Dear colleague,

The first calculation in this letter is **wrong**. It sets the plating time for the tin cap on your copper pillar by multiplying the required charge by the current efficiency, where it should divide. I follow it to its wrong answer, expose it by counting electrons, and then derive the growth law properly and find how much tin the mistake costs.

## The cell and the conventions

Your pillar is a cylinder of diameter $d$ = 40 µm, and its cap is to have the thickness $h_*$ = 20 µm. I take the top face of the pillar to lie at the bottom of an opening in an insulating resist, with vertical walls that rise above the finished cap. The plated area is then $A=\pi d^2/4$ = 1257 µm² at every stage of growth. You drive a constant current density $j$ = 50 mA/cm², which I take to be uniform over that face and count as positive when cathodic. The current into one pillar is $jA$ = 628 nA.

The bath is Sn(II) in methanesulfonic acid. In my model the methanesulfonate ion takes no part in the electrode reactions, and two reductions share the current:

$$\mathrm{Sn^{2+}+2e^-\rightarrow Sn},\qquad \mathrm{2H^++2e^-\rightarrow H_2}.$$

The first fixes the number of electrons per deposited atom at $n=2$. Both run in the direction written, so their partial current densities $j_{\mathrm{Sn}}$ and $j_{\mathrm H}$ are non-negative. I assume that no tin dissolves, deposits without current or reacts with the copper, and that the charge stored in the double layer stays constant. Conservation of charge then gives $j=j_{\mathrm{Sn}}+j_{\mathrm H}$. The current efficiency is defined as the fraction of the total current that deposits tin:

$$\eta=\frac{j_{\mathrm{Sn}}}{j},\qquad 0<\eta\le 1. \tag{1}$$

Unless I say otherwise, $\eta$ is constant during the run, with the assumed value 0.90. The deposit is a flat, pure, pore-free layer with an assumed model density $\rho$ = 7.3 g/cm³. The charges, times and thicknesses that rest on these two assumed values belong to the model.

The mass of a tin atom is given as $m$ = 118.71 amu. With $N_A$ the Avogadro constant and $e$ the elementary charge, the molar mass is $M=N_Am$ and the Faraday constant is $F=N_Ae$, so that $m/e=M/F$. Throughout, $Q$ is the total charge that the supply passes through one pillar, and $Q_{\mathrm{Sn}}$ and $Q_{\mathrm H}$ are the parts taken by tin and by hydrogen.

## The wrong attempt

*This attempt reaches a wrong answer. Its false equations carry the letter W.*

The finished cap has volume $Ah_*$ and mass $\rho Ah_*$, so the number of atoms in it is

$$N=\frac{\rho Ah_*}{m}, \tag{2}$$

which comes to 9.31 × 10¹⁴. Each atom takes $n$ electrons, and the charge required to reduce them all is

$$Q_{\mathrm{Sn}}=neN=\frac{nF\rho Ah_*}{M}, \tag{3}$$

or 298 µC.

Now comes the tempting argument: "The bath works at efficiency $\eta$, so the required charge has to be scaled by $\eta$." It gives the charge to be passed as

$$Q_{\mathrm w}=\eta\,Q_{\mathrm{Sn}}, \tag{W1}$$

or 268 µC. Dividing by the current $jA$ gives the plating time

$$t_{\mathrm w}=\frac{\eta\,nF\rho h_*}{Mj}. \tag{W2}$$

Solving this for the thickness, and letting the time take any value $t$, gives the supposed growth law

$$h_{\mathrm w}(t)=\frac{Mjt}{\eta\,nF\rho}. \tag{W3}$$

The wrong answer is therefore that you should switch off after 427 s and will then find a cap of 20 µm.

## The symptom

The attempt promises more tin than its electrons can reduce. Divide the number of electrons it delivers, $Q_{\mathrm w}/e$, by the number of atoms it claims to deposit:

$$\frac{Q_{\mathrm w}}{eN}=\eta\,n.$$

That is 1.80 electrons per atom, whereas each Sn(II) ion needs 2. Even if every electron went to tin, the charge $Q_{\mathrm w}$ would build a layer of thickness $MQ_{\mathrm w}/(nF\rho A)=\eta h_*$, which is 18 µm and falls short of the promised cap.

The same contradiction appears in the hydrogen account. Whatever charge does not go to tin goes to hydrogen, so the attempt implies

$$Q_{\mathrm H}=Q_{\mathrm w}-Q_{\mathrm{Sn}}=-(1-\eta)\,Q_{\mathrm{Sn}},$$

or −29.8 µC. A negative value means that the side reaction would have to supply electrons to the tin. That contradicts the premise that both reactions are reductions.

You can also see the fault without any numbers. According to (W2), the plating time is proportional to $\eta$, so a bath that wastes more of its current finishes the cap sooner. As $\eta\to0$ the time tends to zero: a bath that sends none of its current to tin would make the whole cap at once.

All three observations are violations of one inequality. Since $Q_{\mathrm H}\ge0$, any plan for the cap must have $Q\ge Q_{\mathrm{Sn}}$, and hence a plating time of at least

$$t_0=\frac{Q_{\mathrm{Sn}}}{jA}=\frac{nF\rho h_*}{Mj}. \tag{4}$$

Here $t_0$ = 475 s, and the proposed 427 s lies below it. You can apply this check without knowing the efficiency, because $\eta$ does not appear in (4).

## The faulty line

Equations (2) and (3) are sound: they count the atoms in the cap and the electrons bound up in reducing them. The faulty line is (W1). Multiplying the definition (1) by $jA$ and by the duration of the run gives

$$Q_{\mathrm{Sn}}=\eta\,Q. \tag{5}$$

Multiplication by $\eta$ thus leads from the total charge to the part that makes tin. In planning a run we know the part and want the total, so we must go the other way. The mended line is

$$Q=\frac{Q_{\mathrm{Sn}}}{\eta}. \tag{6}$$

Line (W1) has exchanged the roles of the two charges. Equations (W2) and (W3) follow from it by correct algebra and inherit the fault.

Three checks fail to detect this slip. A check of units passes, because $\eta$ is a pure number. A trial at $\eta=1$ passes, because multiplying and dividing by 1 give the same result. Substituting (W2) into (W3) returns $h_*$, because the two are rearrangements of the same false equation.

## The mended derivation

Start from the charge that the supply delivers and follow it into the metal. In an interval $dt$ the pillar receives the charge $jA\,dt$. By (1), the part $\eta jA\,dt$ reduces tin, and the number of atoms added is

$$dN=\frac{\eta jA\,dt}{ne}.$$

Each atom adds the volume $m/\rho$. The resist walls hold the area fixed, so the added volume is $A\,dh=(m/\rho)\,dN$. The area cancels, and with $m/e=M/F$ the growth rate is

$$\frac{dh}{dt}=\frac{\eta Mj}{nF\rho}. \tag{7}$$

Integrating from bare copper, $h(0)=0$, at constant $j$ and $\eta$ gives the Faraday growth law

$$\boxed{\,h(t)=\frac{\eta Mjt}{nF\rho}\,} \tag{8}$$

It holds under the premises used: uniform current density on a fixed area, a pure deposit of constant density, a fixed number of electrons per atom, no gain or loss of tin apart from the cathodic reduction, and constant $j$ and $\eta$.

The step to (7) concerns a single instant, so it remains valid when $j$ and $\eta$ change with time. In that case

$$h(t)=\frac{M}{nF\rho}\int_0^t\eta j\,dt'=\frac{\bar\eta\,MQ}{nF\rho A},\qquad \bar\eta=\frac{\int_0^t\eta j\,dt'}{\int_0^t j\,dt'},$$

where $Q=A\int_0^t j\,dt'$. If you vary the current during a run, the efficiency to divide by in (6) is therefore the mean $\bar\eta$, weighted by charge.

Returning to constant conditions, set $h=h_*$ in (8). The correct plating time is

$$t_*=\frac{nF\rho h_*}{\eta Mj}=\frac{t_0}{\eta}. \tag{9}$$

For your pillar the model gives a growth rate of 37.9 nm/s, a plating time of 527 s and a total charge of 331 µC.

You can reach the division by $\eta$ along a second route, by repeatedly making up the loss. First pass the charge $Q_{\mathrm{Sn}}$. The fraction $1-\eta$ of it goes to hydrogen, leaving the tin short by $(1-\eta)Q_{\mathrm{Sn}}$. Pass that amount next, and the tin is still short by $(1-\eta)^2Q_{\mathrm{Sn}}$. Continuing in this way produces a geometric series, which converges because $0\le1-\eta<1$:

$$Q=Q_{\mathrm{Sn}}\sum_{k=0}^{\infty}(1-\eta)^k=\frac{Q_{\mathrm{Sn}}}{\eta}.$$

This agrees with (6), and each term after the first is charge added to replace a loss.

The symptoms are now gone. The supply delivers $n/\eta$ = 2.22 electrons per deposited atom, of which 2 reduce the ion and the remainder make hydrogen. The hydrogen charge is

$$Q_{\mathrm H}=\frac{1-\eta}{\eta}\,Q_{\mathrm{Sn}},$$

which is 33.1 µC and positive. The time (9) respects the bound (4), rises as the efficiency falls, and grows without limit as $\eta\to0$.

## The size of the error

Dividing (W2) by (9) gives $t_{\mathrm w}/t_*=\eta^2$. The cap grows according to (8) whichever formula was used to set the timer, so the thickness obtained after the wrong time is

$$h(t_{\mathrm w})=\frac{\eta Mj}{nF\rho}\cdot\frac{\eta\,nF\rho h_*}{Mj}=\eta^2h_*. \tag{10}$$

The efficiency enters twice: (W1) cuts the charge to the fraction $\eta$ of what the tin needs, and the bath then gives the fraction $\eta$ of that reduced charge to tin. For $\eta<1$ the slip is thus worse than leaving the efficiency out altogether, which would mean plating for $t_0$ and obtaining $\eta h_*$. The three plans compare as follows at $\eta$ = 0.90.

| Plan | Charge passed (µC) | Time (s) | Cap obtained (µm) |
|---|---|---|---|
| Multiply by $\eta$ (wrong) | 268 | 427 | 16.2 |
| Leave $\eta$ out (wrong) | 298 | 475 | 18 |
| Divide by $\eta$ (correct) | 331 | 527 | 20 |

The slip leaves your cap thin by 3.8 µm, or 19.0% of the target. Since area and density are fixed, the volume and mass of the cap are short by the same fraction. Writing $\varepsilon=1-\eta$ for the share of the current lost to hydrogen, that fraction is

$$\frac{h_*-h(t_{\mathrm w})}{h_*}=1-\eta^2=2\varepsilon-\varepsilon^2. \tag{11}$$

To first order in $\varepsilon$, the relative shortfall is twice the lost share of the current. It does not depend on $M$, $\rho$, $n$, $j$ or $h_*$, so the assumed density has no influence on the percentage. Raising the current at unchanged efficiency does not help either, because (W2) shortens the time in proportion and the same charge is passed.

For other assumed efficiencies, with the same target and current density, the results are these.

| $\eta$ | Correct time (s) | Wrong time (s) | Cap after wrong time (µm) | Shortfall (%) |
|---|---|---|---|---|
| 0.99 | 479 | 470 | 19.6 | 2.0 |
| 0.96 | 494 | 456 | 18.4 | 7.8 |
| 0.80 | 593 | 380 | 12.8 | 36.0 |
| 0.60 | 791 | 285 | 7.2 | 64.0 |

Suppose you accept a cap that is thin by at most the fraction $\delta$ = 5%. By (11), the wrongly timed cap passes when $\eta\ge\sqrt{1-\delta}$, which is 0.975. The first row of this table would pass inspection with the slip undetected, while the cap at $\eta$ = 0.90 fails.

The efficiency $\eta$ runs from 0.60 to 1 in the plot, which shows the cap that each of the three plans gives you for the fixed target $h_*$ = 20 µm. Dividing by $\eta$ meets the target at every efficiency, leaving it out gives the straight line $\eta h_*$, and multiplying by it gives the lower parabola $\eta^2h_*$, so the plans agree only at $\eta=1$. The parabola lies below the thinnest cap you accept, $(1-\delta)h_*$ = 19 µm, for all efficiencies under 0.975.

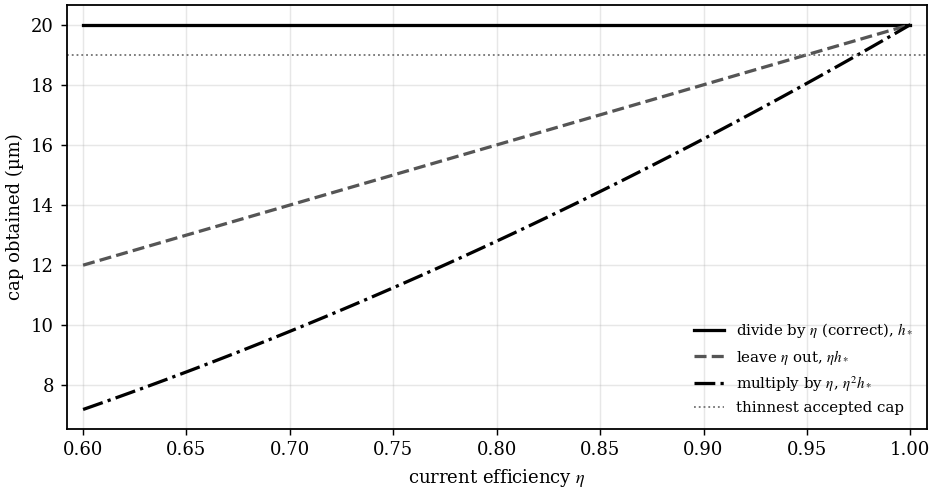

If a run has already been stopped at $t_{\mathrm w}$, and growth resumes at the same $j$ and $\eta$, the missing tin takes the further time $t_*-t_{\mathrm w}=(1-\eta^2)\,t_*$, or 100 s. Measured against the time already spent, this is an extension by $1/\eta^2-1$, or 23.5%.

Your own thickness measurement can reveal the slip as well. For a thickness $h$ measured after a time $t$, equation (8) gives the efficiency as

$$\eta=\frac{nF\rho h}{Mjt}.$$

Solving the wrong law (W3) for the efficiency gives the reciprocal of this expression. A cap of 16.2 µm after 427 s therefore yields 0.90 when analysed with (8), and 1.11 when analysed with (W3). The second value exceeds 1, which the definition (1) forbids: the tin cannot take more current than you supply.